\section*{Local doping exponent of the avalanche voltage}

\textbf{Problem.} An abrupt one-sided junction has the donor density $N$ on its lightly doped side. Its ionisation coefficients follow the Chynoweth law: in a field of magnitude $E$ they are proportional to $\exp(-b/E)$. Let $E_c$ be the peak field at avalanche breakdown, $V_B$ the breakdown voltage, and $u=b/E_c$. The local doping exponents are defined by
\begin{equation}
\gamma=\frac{d\ln E_c}{d\ln N},\qquad \beta=\frac{d\ln V_B}{d\ln N}.
\label{eq:def}
\end{equation}
Show that for large $u$ they approach $1/(u+2)$ and $-u/(u+2)$, and bound the error of these forms. Prove that no single power law describes $V_B(N)$. Evaluate the results for a model drift layer of the 4H-SiC kind.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The junction is a planar, abrupt $p^+n$ junction, treated in one dimension in the depletion approximation. The metallurgical junction is at $x=0$ and the depletion layer occupies $0<x<W$ on the $n$ side. The depletion width and the potential drop on the $p^+$ side are set to zero. The $n$ layer is thicker than $W$ up to breakdown, so there is no punch-through.

\item[P2.] The donors are uniformly distributed and are fully ionised inside the depletion layer. The charge of the moving carriers is left out of Gauss's law. The permittivity along the field is a constant $\varepsilon=\varepsilon_r\varepsilon_0$, and $q>0$ is the elementary charge.

\item[P3.] The state is steady. Carriers cross the depletion layer by drift. Impact ionisation is the one process that creates carriers there, and none recombine.

\item[P4.] The ionisation coefficients, that is, the numbers of pairs created by one carrier per unit path, depend on the local field. For holes and electrons they are
\begin{equation}
\alpha_p=\alpha(E)=a\,e^{-b/E},\qquad \alpha_n=k\,\alpha(E),
\label{eq:chyn}
\end{equation}
with positive constants $a$, $b$ and $k$. The two carriers thus share the field parameter $b$. The temperature is fixed, and $a$, $b$, $k$ and $\varepsilon$ do not depend on $N$.

\item[P5.] Breakdown is the point at which the steady current diverges for a finite injected current. Voltages are total potential drops across the depletion layer, so $V_B$ is the applied reverse voltage at breakdown plus the built-in voltage.
\end{enumerate}

The logarithm of a dimensional quantity is taken after division by a fixed unit, whose choice does not affect the derivatives in \eqref{eq:def}.

\subsection*{Step 1. Field and voltage}

The field points from the $n$ side to the $p^+$ side, so its $x$ component is $-E(x)$. By P2 the charge density in the layer is $qN$, and Gauss's law gives
\begin{equation}
\frac{dE}{dx}=-\frac{qN}{\varepsilon}.
\label{eq:gauss}
\end{equation}
By P1 the field vanishes at the edge $x=W$. With the peak value $E_m=E(0)$, integration gives
\begin{equation}
E(x)=E_m\left(1-\frac{x}{W}\right),\qquad W=\frac{\varepsilon E_m}{qN}.
\label{eq:field}
\end{equation}
The potential drop is the area under this triangle, $E_mW/2$. At breakdown $E_m=E_c$, and therefore
\begin{equation}
V_B=\frac{\varepsilon E_c^2}{2qN}.
\label{eq:VB}
\end{equation}
Taking the logarithm and differentiating with respect to $\ln N$ gives
\begin{equation}
\beta=2\gamma-1.
\label{eq:betagamma}
\end{equation}
A critical field independent of doping would give $\beta=-1$. The departure from that value is fixed by $\gamma$, which has to be found from the breakdown condition.

\subsection*{Step 2. The breakdown condition}

Electrons drift towards $x=W$ and holes towards $x=0$. Let $\Phi_n(x)$ and $\Phi_p(x)$ be the magnitudes of their particle fluxes. Pairs are created at the rate $\alpha_n\Phi_n+\alpha_p\Phi_p$ per unit volume, and each flux grows along its own direction of motion. By P3 the continuity equations are
\begin{equation}
\frac{d\Phi_n}{dx}=\alpha_n\Phi_n+\alpha_p\Phi_p=-\frac{d\Phi_p}{dx}.
\label{eq:cont}
\end{equation}
The sum $\Phi=\Phi_n+\Phi_p$ is therefore independent of $x$, and $q\Phi$ is the magnitude of the current density. The injected fluxes are $\Phi_{n0}=\Phi_n(0)$ and $\Phi_{p0}=\Phi_p(W)$, of which at least one is positive.

Introduce the accumulated ionisation and its value across the whole layer,
\begin{equation}
z(x)=\int_0^x\alpha\bigl(E(x')\bigr)\,dx',\qquad Z=z(W).
\label{eq:z}
\end{equation}
Dividing \eqref{eq:cont} by $dz/dx=\alpha$ and using $\Phi_p=\Phi-\Phi_n$ gives a linear equation with constant coefficients,
\begin{equation}
\frac{d\Phi_n}{dz}=\Phi-(1-k)\,\Phi_n .
\end{equation}
For $k\neq1$ the solution that starts from $\Phi_{n0}$ is
\begin{equation}
\Phi_n(z)=\Phi_{n0}\,e^{-(1-k)z}+\Phi\,\frac{1-e^{-(1-k)z}}{1-k}.
\end{equation}
At $z=Z$ this must equal $\Phi-\Phi_{p0}$. Collecting the terms in $\Phi$ gives
\begin{equation}
\Phi\,\frac{w-k}{1-k}=\Phi_{p0}+w\,\Phi_{n0},\qquad w=e^{-(1-k)Z}.
\label{eq:flux}
\end{equation}
The right side is positive. The factor $(w-k)/(1-k)$ on the left equals $1$ at $Z=0$, and its derivative with respect to $Z$ is $-w<0$. It therefore falls steadily and reaches zero at $w=k$, where $\Phi$ diverges. By P5 the breakdown condition is
\begin{equation}
Z=Z_k,\qquad Z_k=\frac{\ln k}{k-1}.
\label{eq:Zk}
\end{equation}
This condition is the same whichever carrier is injected. For $k=1$ the factor in \eqref{eq:flux} becomes $1-Z$, so the threshold is $Z_1=1$, which is also the limit of \eqref{eq:Zk}. For every $k>0$ the threshold $Z_k$ is a positive number independent of $N$.

\subsection*{Step 3. The critical field as a function of doping}

By \eqref{eq:gauss}, $dx=-(\varepsilon/qN)\,dE$, and the field runs from $E_m$ to $0$ as $x$ runs from $0$ to $W$. The ionisation integral becomes
\begin{equation}
Z=\frac{\varepsilon}{qN}\,G(E_m),\qquad G(E)=\int_0^E\alpha(E')\,dE'.
\end{equation}
The breakdown condition \eqref{eq:Zk} then reads
\begin{equation}
G(E_c)=\frac{qZ_k}{\varepsilon}\,N.
\label{eq:G}
\end{equation}
Since $\alpha$ is positive and tends to $a$ at high field, $G$ rises strictly from zero and without bound. Equation \eqref{eq:G} therefore has one solution $E_c$ for each $N$, and this solution increases with $N$.

In $G(E_c)$ substitute $t=b/E'$, so that $dE'=-b\,dt/t^2$. The limits $E'=0$ and $E'=E_c$ become $t=\infty$ and $t=u$, and
\begin{equation}
G(E_c)=ab\,F(u),\qquad F(u)=\int_u^\infty\frac{e^{-t}}{t^2}\,dt=\frac{\mathcal{E}_2(u)}{u}.
\label{eq:F}
\end{equation}
Here $\mathcal{E}_2(u)=\int_1^\infty s^{-2}e^{-us}\,ds$ is the exponential integral of order two, and the last equality follows from $t=us$. Equation \eqref{eq:G} takes the dimensionless form
\begin{equation}
F(u)=\frac{N}{N_0},\qquad N_0=\frac{\varepsilon ab}{qZ_k}.
\label{eq:master}
\end{equation}
The parameters of the model enter $u$ through the single density $N_0$. The function $F$ decreases strictly and tends to zero as $u\to\infty$, so large $u$ corresponds to $N\ll N_0$.

\subsection*{Step 4. The exponents for arbitrary $u$}

Take the logarithm of \eqref{eq:G} and differentiate with respect to $\ln N$. Because $dG/dE=\alpha$, the chain rule gives
\begin{equation}
\frac{E_c\,\alpha(E_c)}{G(E_c)}\,\frac{d\ln E_c}{d\ln N}=1,
\qquad\mbox{so that}\qquad
\gamma=\frac{G(E_c)}{E_c\,\alpha(E_c)}.
\label{eq:general}
\end{equation}
The field is linear in $x$, so $G(E_c)/E_c$ is the spatial mean of $\alpha$ over the depletion layer. Thus $\gamma$ is the ratio of the mean ionisation coefficient to its peak value. The constant $Z_k$ has dropped out in the differentiation.

Inserting $G=abF(u)$, $E_c=b/u$ and $\alpha(E_c)=ae^{-u}$, and then using \eqref{eq:betagamma}, we obtain
\begin{equation}
\gamma=u\,e^{u}F(u)=e^{u}\mathcal{E}_2(u),\qquad \beta=2e^{u}\mathcal{E}_2(u)-1.
\label{eq:full}
\end{equation}
These expressions hold for every $u>0$ under P1--P5. Both exponents are functions of $u$ alone.

\subsection*{Step 5. The large-$u$ form and its error}

By \eqref{eq:full}, the statement $\gamma\simeq1/(u+2)$ is equivalent to $F(u)\simeq e^{-u}/[u(u+2)]$. To compare the two functions, differentiate the second:
\begin{equation}
-\frac{d}{dt}\,\frac{e^{-t}}{t(t+2)}
=e^{-t}\,\frac{t(t+2)+2t+2}{t^2(t+2)^2}
=\frac{e^{-t}}{t^2}\left[1-\frac{2}{(t+2)^2}\right].
\label{eq:identity}
\end{equation}
The last step uses $t^2+4t+2=(t+2)^2-2$. For any function $f$ define the mean with the positive weight that appears in $F$,
\begin{equation}
\langle f\rangle=\frac{1}{F(u)}\int_u^\infty f(t)\,\frac{e^{-t}}{t^2}\,dt .
\label{eq:mean}
\end{equation}
Integrating \eqref{eq:identity} from $u$ to infinity, where the boundary term vanishes, gives
\begin{equation}
\frac{e^{-u}}{u(u+2)}=F(u)\,(1-\delta),\qquad
\delta=\left\langle\frac{2}{(t+2)^2}\right\rangle .
\label{eq:delta}
\end{equation}
The averaged function is positive and strictly decreasing for $t\ge u$. Its mean therefore lies between zero and its value at the lower limit:
\begin{equation}
0<\delta<\frac{2}{(u+2)^2}.
\label{eq:deltabound}
\end{equation}
Solving \eqref{eq:delta} for $F$ and inserting the result in \eqref{eq:full} gives
\begin{equation}
\gamma=\frac{1}{(u+2)(1-\delta)}.
\label{eq:gammadelta}
\end{equation}
The two ends of \eqref{eq:deltabound} now enclose $\gamma$:
\begin{equation}
\frac{1}{u+2}<\gamma<\frac{u+2}{u^2+4u+2}<\frac{1}{u+1}.
\label{eq:bounds}
\end{equation}
The last inequality holds because $(u+1)(u+2)=u^2+3u+2$ is smaller than $u^2+4u+2$ for $u>0$.

The first two bounds in \eqref{eq:bounds} differ by $2/[(u+2)(u^2+4u+2)]$. By \eqref{eq:betagamma} the corresponding interval for $\beta$ is twice as wide, and its lower end is $2/(u+2)-1=-u/(u+2)$. Hence
\begin{equation}
0<\beta+\frac{u}{u+2}<\eta(u),\qquad
\eta(u)=\frac{4}{(u+2)(u^2+4u+2)}.
\label{eq:eta}
\end{equation}
Since $\eta(u)<4/u^3$, we have for large $u$ the required result,
\begin{equation}
\boxed{\;\frac{d\ln E_c}{d\ln N}=\frac{1}{u+2}+O(u^{-3}),\qquad
\frac{d\ln V_B}{d\ln N}=-\frac{u}{u+2}+O(u^{-3}).\;}
\label{eq:result}
\end{equation}
Both remainders are positive. The simple forms thus understate the rise of the critical field with doping and overstate the fall of the breakdown voltage. For $u\ge1$, \eqref{eq:bounds} gives $0<\gamma<1/2$, so that $-1<\beta<0$: the breakdown voltage falls with doping, but more slowly than $1/N$.

\subsection*{Step 6. Origin of the 2 in $u+2$}

Let $m(E)=d\ln\alpha/d\ln E$ be the local field exponent of the ionisation coefficient. Then $d(E\alpha)/dE=(1+m)\alpha$. Since $E\alpha$ vanishes at $E=0$, integration up to $E_c$ gives
\begin{equation}
E_c\,\alpha(E_c)=G(E_c)+\int_0^{E_c}m(E)\,\alpha(E)\,dE .
\end{equation}
For the Chynoweth law $m=b/E=t$, and the weight $\alpha\,dE$ turns into the weight of \eqref{eq:mean}. Dividing by $G(E_c)$ and using \eqref{eq:general} and \eqref{eq:gammadelta}, we find
\begin{equation}
\frac{1}{\gamma}=1+\langle t\rangle,\qquad
\langle t\rangle=u+1-(u+2)\,\delta .
\label{eq:meant}
\end{equation}
By \eqref{eq:deltabound} the last term is smaller in magnitude than $2/(u+2)$, and it vanishes as $u\to\infty$.

One unit of the 2 therefore comes from the integration over the triangular field, and is the explicit 1 in \eqref{eq:meant}. The other comes from the mean $\langle t\rangle$. Pairs are created at fields below the peak, where $m=b/E$ exceeds its value $u$ at the peak, and for large $u$ this raises the weighted mean of $m$ by one. Replacing $\langle t\rangle$ by $u$ would give $1/(u+1)$, which is the outer upper bound in \eqref{eq:bounds}.

\subsection*{Step 7. No single power law holds}

A power law $V_B=CN^{p}$ on an interval of doping means that $\beta$ is constant on that interval. We therefore calculate the derivative of $\beta$. From $u=b/E_c$ and \eqref{eq:def},
\begin{equation}
\frac{du}{d\ln N}=-u\gamma .
\label{eq:du}
\end{equation}
Differentiating $\gamma=ue^uF(u)$, with $dF/du=-e^{-u}/u^2$, gives
\begin{equation}
\frac{d\gamma}{du}=\frac{\gamma}{u}+\gamma-\frac{1}{u}=-\frac{1-(u+1)\gamma}{u}.
\label{eq:dgamma}
\end{equation}
The product of \eqref{eq:du} and \eqref{eq:dgamma} is $d\gamma/d\ln N$. With \eqref{eq:betagamma}, the second derivative of the doubly logarithmic curve is
\begin{equation}
\kappa=\frac{d^2\ln V_B}{d(\ln N)^2}=2\,\frac{d\gamma}{d\ln N}
=2\gamma\,\bigl[1-(u+1)\gamma\bigr]>0 .
\label{eq:kappa}
\end{equation}
The sign follows from $0<\gamma<1/(u+1)$, proved in \eqref{eq:bounds} for every $u>0$. Both exponents therefore increase strictly with $N$, and both $\ln E_c$ and $\ln V_B$ are strictly convex functions of $\ln N$. Under P1--P5 neither $E_c$ nor $V_B$ is a power of $N$ on any interval of doping.

In the limit $N\to0$ the drift of the exponents is logarithmic in $N$. Combining \eqref{eq:master} with \eqref{eq:delta} gives
\begin{equation}
L\equiv\ln\frac{N_0}{N}=u+\ln\bigl[u(u+2)\bigr]+\ln(1-\delta).
\label{eq:L}
\end{equation}
As $N\to0$ we have $u\to\infty$ and $\delta\to0$, so that $L/u\to1$. By \eqref{eq:result}, $\gamma L\to1$. The voltage exponent thus approaches $-1$ from above, with $\beta+1$ asymptotic to $2/\ln(N_0/N)$.

Convexity also gives the sign of the error of a tangent power law, and a lower bound on the largest error of any power law at three dopings equally spaced in $\ln N$. A strictly convex curve lies above each of its tangents. The power law matched in value and slope at a doping $N_2$,
\begin{equation}
V_{\mathrm{tan}}(N)=V_B(N_2)\left(\frac{N}{N_2}\right)^{\beta(N_2)},
\label{eq:tangent}
\end{equation}
therefore lies below $V_B(N)$ at every other doping.

For an arbitrary power law, take three dopings $N_1<N_2<N_3$ with $N_2=\sqrt{N_1N_3}$, and write $V_i=V_B(N_i)$. They are equally spaced in $\ln N$, so strict convexity gives
\begin{equation}
D=\frac{\ln V_1+\ln V_3}{2}-\ln V_2>0 .
\label{eq:D}
\end{equation}
Let $r_i=\ln[V_i/(CN_i^{p})]$ be the residuals of the power law. The logarithm of $CN^p$ is linear in $\ln N$ and drops out of the combination in \eqref{eq:D}. Hence $D=(r_1+r_3)/2-r_2$, and the triangle inequality gives
\begin{equation}
\max_i|r_i|\ge\frac{D}{2}.
\label{eq:minimax}
\end{equation}
Whatever $C$ and $p$ are chosen, the power law misses at least one of the three voltages by a factor of $e^{D/2}$ or more, upwards or downwards.

\subsection*{Step 8. Numerical illustration}

Consider a model drift layer of the 4H-SiC kind at the dopings $N_1=10^{15}$, $N_2=10^{16}$ and $N_3=10^{17}\ \mathrm{cm^{-3}}$. Its parameters are assumed: $\varepsilon_r=10$, $a=10^{7}\ \mathrm{cm^{-1}}$, $b=20\ \mathrm{MV/cm}$ and $k=0.2$. All the numbers that follow are properties of this model. Equations \eqref{eq:Zk} and \eqref{eq:master} give
\begin{equation}
Z_k=2.01,\qquad N_0=5.49 \times 10^{20}\ \mathrm{cm^{-3}}.
\end{equation}

At the middle doping $L=10.91$, and the root of \eqref{eq:master} is $u=6.84$. The critical field is $E_c=b/u=2.93\ \mathrm{MV/cm}$. Equations \eqref{eq:field} and \eqref{eq:VB} then give $W=16.2\ \mu\mathrm{m}$ and $V_B=2.37\ \mathrm{kV}$. The table lists the same quantities at all three dopings, with $\gamma$ and $\beta$ from \eqref{eq:full}, $\eta$ from \eqref{eq:eta} and $\kappa$ from \eqref{eq:kappa}. By P1 the $n$ layer is in each case taken thicker than the listed $W$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $N_1$ & $N_2$ & $N_3$\\
\hline
$u$ & $8.70$ & $6.84$ & $5.07$\\
$E_c$ (MV/cm) & $2.30$ & $2.93$ & $3.95$\\
$W$ ($\mu$m) & $127$ & $16.2$ & $2.18$\\
$V_B$ (kV) & $14.6$ & $2.37$ & $0.430$\\
$\gamma$ & $0.0949$ & $0.1157$ & $0.1464$\\
$1/(u+2)$ & $0.0935$ & $0.1132$ & $0.1415$\\
$\beta$ & $-0.8102$ & $-0.7686$ & $-0.7072$\\
$-u/(u+2)$ & $-0.8131$ & $-0.7736$ & $-0.7170$\\
$\eta$ & $0.0033$ & $0.0060$ & $0.0118$\\
$\kappa$ & $0.0151$ & $0.0216$ & $0.0327$\\
\hline
\end{tabular}
\end{center}

In each column $\beta$ lies above $-u/(u+2)$ by less than $\eta$, as \eqref{eq:eta} requires. The difference is largest at $N_3$, where $u$ is smallest, and there it is $1.4$ per cent of $|\beta|$. The change of $\beta$ from $N_1$ to $N_3$ is $0.103$, which is $11$ times that largest difference. The large-$u$ form therefore resolves the drift of the exponent over this range.

Step 7 showed that $\beta$ increases strictly with doping, and the figure plots this drift for the model layer, with $N_0=5.49 \times 10^{20}\ \mathrm{cm^{-3}}$ held fixed; a single power law would be a horizontal line. The exact exponent \eqref{eq:full} runs between the large-$u$ form $-u/(u+2)$ and the upper bound $-u/(u+2)+\eta$ of \eqref{eq:eta}, nearer to the latter. The three curves draw together towards low doping, where $u$ is large.

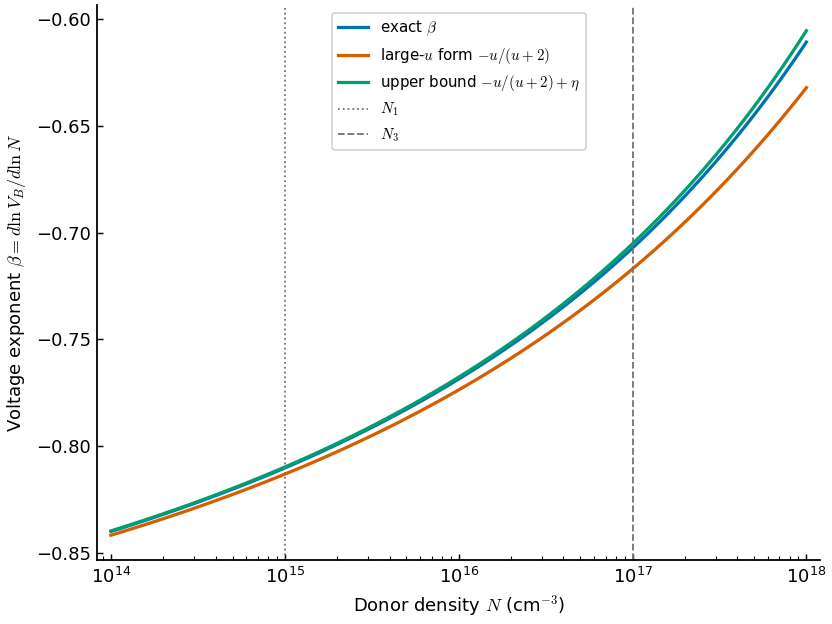

The first tenfold increase of the doping divides the breakdown voltage by $6.17$ and the second divides it by $5.50$, whereas a single power law would make these two factors equal. The tangent law \eqref{eq:tangent} falls short of $V_B$ by $4.9$ per cent at $N_1$ and by $6.4$ per cent at $N_3$. Equation \eqref{eq:D} gives $D=0.0583$, so by \eqref{eq:minimax} every power law misses at least one of the three voltages by a factor of $1.030$ or more. The power law through the two end points has the exponent $\ln(V_3/V_1)/\ln(N_3/N_1)=-0.765$. This is the mean over $\ln N$ of a local exponent that rises from $-0.810$ at $N_1$ to $-0.707$ at $N_3$.